# Why a hydrogen-fed platelet grows at constant speed

**Student:** You claim that a platelet fed by diffusing hydrogen grows at constant speed. A larger disc offers more area to the hydrogen. Why doesn't it accelerate?

**Lecturer:** Because two quantities grow with the radius $a$, and their effects cancel. The rate of hydrogen capture is proportional to $a$. The hydrogen needed to enlarge the radius by $da$ is proportional to $a\,da$. The claim is

$$\frac{da}{dt}=\frac{3\,kT\,D\,c}{4\pi\gamma}.$$

Here $k$ is Boltzmann's constant, $T$ the temperature, $D$ the diffusion coefficient of atomic hydrogen, $c$ its number concentration far from the disc, and $\gamma$ the energy per unit area of each new crack face.

**Student:** Then state what you assume before you derive it.

**Lecturer:** There are five premises.

1. The platelet is a circular crack in an unbounded, linear elastic solid under no external stress. The elastic properties are unchanged by rotation about the disc normal. Without gas the crack is closed.
2. Creating crack area costs $2\gamma$ per unit area, since two faces appear. The value of $\gamma$ is constant.
3. All captured hydrogen becomes ideal H$_2$ gas inside the crack, at temperature $T$.
4. Atomic hydrogen diffuses with constant $D$, without sources, traps or stress-driven drift. Both faces absorb perfectly, so its concentration vanishes there. At each radius the concentration has its steady profile for a flat disc.
5. The crack stays circular and grows slowly enough to remain in mechanical equilibrium at its fracture threshold.

## How much gas the threshold requires

**Student:** The threshold must depend on the stiffness of the crystal. There is no elastic modulus in your formula.

**Lecturer:** Let us keep the stiffness and see where it goes. Let $V$ be the crack volume and $p$ the pressure on its faces. Linearity gives $V\propto p$. The equations of elasticity contain no length of their own, so enlarging the crack by a factor $\lambda$ at the same pressure enlarges every displacement by $\lambda$. The opening grows by $\lambda$ and the area by $\lambda^2$, hence $V\propto a^3$. Together,

$$p=\kappa\frac{V}{a^3},$$

where $\kappa$ is a positive constant with the unit of pressure, set by the elastic moduli.

Opening the crack from zero volume at fixed $a$ stores the elastic energy

$$U=\int_0^V \kappa\frac{V'}{a^3}\,dV'=\frac{\kappa V^2}{2a^3}.$$

**Student:** And the gas? Its pressure drops when the crack opens, so you can't hold $p$ fixed.

**Lecturer:** I hold the number $N$ of H$_2$ molecules fixed while testing whether the crack can advance. At fixed $N$ and $T$, the volume-dependent part of the ideal gas free energy is $-NkT\ln(V/V_0)$, with $V_0$ an arbitrary reference volume. Adding the elastic energy and the energy of two faces of area $\pi a^2$ gives

$$\Phi(a,V)=\frac{\kappa V^2}{2a^3}-NkT\ln\frac{V}{V_0}+2\pi\gamma a^2 .$$

Mechanical equilibrium requires $\partial\Phi/\partial V=0$:

$$\frac{\kappa V}{a^3}=\frac{NkT}{V}\quad\Longrightarrow\quad \frac{\kappa V^2}{a^3}=NkT .$$

The left-hand equation says that the elastic pressure equals the gas pressure.

The fracture threshold is reached when an advance of the edge releases just the energy needed for the new faces. This is Griffith's condition, $\partial\Phi/\partial a=0$ at fixed $V$:

$$-\frac{3\kappa V^2}{2a^4}+4\pi\gamma a=0\quad\Longrightarrow\quad \frac{\kappa V^2}{a^3}=\frac{8\pi\gamma a^2}{3}.$$

Equating the two expressions for $\kappa V^2/a^3$ eliminates the stiffness:

$$N=\frac{8\pi\gamma a^2}{3kT}.$$

**Student:** You differentiated with respect to $a$ at fixed $V$. In reality the volume adjusts as the edge moves.

**Lecturer:** That adjustment adds $(\partial\Phi/\partial V)(dV/da)$ to the derivative, and its first factor is zero in mechanical equilibrium. The condition is therefore the same at fixed $N$ with $V$ free to adjust.

**Student:** I still find it odd that a stiff and a soft crystal need the same amount of gas.

**Lecturer:** The ideal gas counts molecules through the product $pV$, and the threshold fixes that product at $8\pi\gamma a^2/3$. Substituting $V=pa^3/\kappa$ gives

$$p=\sqrt{\frac{8\pi\kappa\gamma}{3a}} .$$

Greater stiffness raises the threshold pressure as $\sqrt{\kappa}$ and lowers the volume as $1/\sqrt{\kappa}$. The product stays fixed.

**Student:** What prevents the crack from running away once it reaches the threshold?

**Lecturer:** Eliminate $V$ by mechanical equilibrium at fixed $N$. The energy released per unit of new crack area is then

$$G=\frac{1}{2\pi a}\,\frac{3\kappa V^2}{2a^4}=\frac{3NkT}{4\pi a^2}.$$

It falls with increasing radius, while the cost $2\gamma$ stays constant. An advance at fixed $N$ therefore brings $G$ below the cost, and the crack stops. Added hydrogen raises $G$ again. The radius follows the gas content through $G=2\gamma$.

The released energy $G$ is compared with the cost $2\gamma$ as the radius varies, for two gas contents held fixed at the same temperature: $N_1$, which puts a crack of radius $a_1$ at its threshold, and $4N_1$. Each curve falls through the cost line once, and beyond that crossing the crack can't advance without more gas. Four times the gas moves the crossing from $a_1$ to $2a_1$.

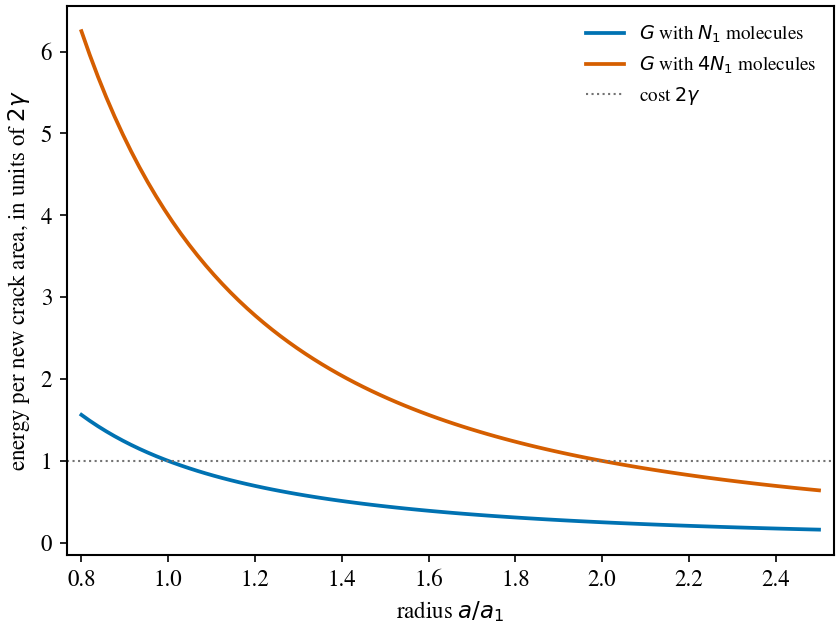

## How much hydrogen arrives

**Student:** Now the supply. Surely the number of atoms captured per second is proportional to the disc area?

**Lecturer:** That would require a flux density independent of the radius. Diffusion doesn't provide one, as the steady profile shows. Let $n$ be the local concentration of atomic hydrogen. It satisfies $\nabla^2 n=0$, with $n=0$ on the disc and $n\to c$ far away.

Use cylindrical coordinates $r,z,\varphi$ centred on the disc, and replace $r$ and $z$ by $\xi\ge0$ and $-1\le\eta\le1$:

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta .$$

The surface $\xi=0$ is the disc, with one face for positive $\eta$ and the other for negative $\eta$. Large $\xi$ means large distance.

**Student:** Why should $n$ depend on $\xi$ alone?

**Lecturer:** The boundary values do, so I try such a function and check that it solves the equation. The coordinates are orthogonal, with scale factors

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\quad
h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\quad
h_\varphi=a\sqrt{(1+\xi^2)(1-\eta^2)} .$$

For $n=n(\xi)$, Laplace's equation reads

$$\frac{\partial}{\partial\xi}\left(\frac{h_\eta h_\varphi}{h_\xi}\frac{dn}{d\xi}\right)=0,
\qquad \frac{h_\eta h_\varphi}{h_\xi}=a(1+\xi^2).$$

The factor contains no $\eta$, so the trial is consistent. Integrating once gives $(1+\xi^2)\,dn/d\xi=C$. Integrating again with $n(0)=0$ gives $n=C\arctan\xi$. The far value $c$ fixes $C=2c/\pi$, so

$$n=\frac{2c}{\pi}\arctan\xi .$$

The solution of Laplace's equation with these boundary values and bounded concentration is unique, so this is the required profile.

The inward flow $J$ through a surface of constant $\xi$, in atoms per unit time, is

$$J=\int_0^{2\pi}d\varphi\int_{-1}^{1}d\eta\;D\,a(1+\xi^2)\frac{dn}{d\xi}
=4\pi D a\,\frac{2c}{\pi}=8Dac .$$

It doesn't depend on $\xi$, so the same number of atoms crosses every such surface and reaches the disc.

**Student:** Does that include both faces, or must I double it?

**Lecturer:** It includes both, because $\eta$ runs from $-1$ to $1$. You can check this on the disc itself. At $\xi=0$ the flux density into one face is

$$j(r)=\frac{D}{h_\xi}\frac{dn}{d\xi}=\frac{2Dc}{\pi\sqrt{a^2-r^2}} .$$

Its integral over one face is

$$\int_0^a j(r)\,2\pi r\,dr=4Dac,$$

and two faces give $8Dac$. Dividing by the total face area $2\pi a^2$ gives the mean flux density $4Dc/(\pi a)$. It falls as $1/a$, which turns the expected $a^2$ into $a$.

## The balance

**Student:** Then I equate the arrival rate with $dN/dt$.

**Lecturer:** With one correction: $J$ counts atoms and $N$ counts molecules. Each molecule holds two atoms, so the crack contains

$$N_{\mathrm H}=2N=\frac{16\pi\gamma a^2}{3kT}$$

hydrogen atoms. Conservation of hydrogen gives

$$\frac{dN_{\mathrm H}}{dt}=\frac{32\pi\gamma a}{3kT}\frac{da}{dt}=8Dac .$$

Divide by the common factor $a$ and solve for the speed:

$$\boxed{\frac{da}{dt}=\frac{3\,kT\,D\,c}{4\pi\gamma}}$$

The right-hand side contains no radius. For constant $T$, $D$, $c$ and $\gamma$, a platelet with radius $a_0$ at $t=0$ follows

$$a(t)=a_0+\frac{3\,kT\,D\,c}{4\pi\gamma}\,t .$$

**Student:** You used a steady concentration profile around a disc that moves. Isn't that a contradiction?

**Lecturer:** It is the limit of slow growth, and the result tells us which ratio must be small. Measure positions in units of the current radius, $\mathbf x=a(t)\mathbf X$, and use $\tau=\ln(a/a_0)$ as the time variable. The diffusion equation becomes

$$\varepsilon\left(\frac{\partial n}{\partial\tau}-\mathbf X\cdot\nabla_{\!X}n\right)=\nabla_{\!X}^2n,
\qquad \varepsilon=\frac{a}{D}\frac{da}{dt}=\frac{3kTca}{4\pi\gamma}.$$

The steady equation is the limit $\varepsilon\to0$ at fixed $\mathbf X$. Premise 4 adopts this limit. Since $\varepsilon$ is proportional to $a$, the premise becomes more demanding as the platelet grows.

**Student:** And if the hydrogen gas isn't ideal?

**Lecturer:** Write $pV=ZNkT$, with $Z$ a function of pressure at the given temperature. The threshold still fixes $pV=8\pi\gamma a^2/3$, because that condition came from the solid alone. The content becomes

$$N=\frac{8\pi\gamma a^2}{3ZkT}.$$

The threshold pressure changes with radius, so $dN/da$ acquires an extra term from $dZ/da$. The ideal-gas premise sets $Z=1$ and removes that term.

## A silicon carbide model at high temperature

**Student:** Give me a number, then. Say, silicon carbide at 850 °C.

**Lecturer:** I'll use a model of a hydrogen-implanted silicon carbide crystal that obeys the five premises. The absolute temperature is 1123.15 K. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| Energy of each new face, $\gamma$ | 2 J/m² |
| Diffusion coefficient, $D$ | 10⁻⁸ cm²/s |
| Far concentration of atomic hydrogen, $c$ | 10¹⁸ cm⁻³ |

The growth law gives a speed of 1.85 nm/s. Growth from a radius of 500 nm to 1000 nm takes 270 s.

**Student:** Can I check that against the hydrogen budget?

**Lecturer:** Yes. At threshold the crack holds 5.40 × 10⁸ hydrogen atoms at the smaller radius and 2.16 × 10⁹ at the larger. The difference is 1.62 × 10⁹ atoms. Integrating the supply $8Dac$ over the growth time gives the same number.

**Student:** And the ratio that had to be small?

**Lecturer:** At the larger radius $\varepsilon$ is 0.00185, which is below $1/100$. The speed rests on assumed parameters, so it is a result for this model and not a measured property of silicon carbide. Within the model, doubling $c$ doubles the speed, while doubling the starting radius leaves it unchanged.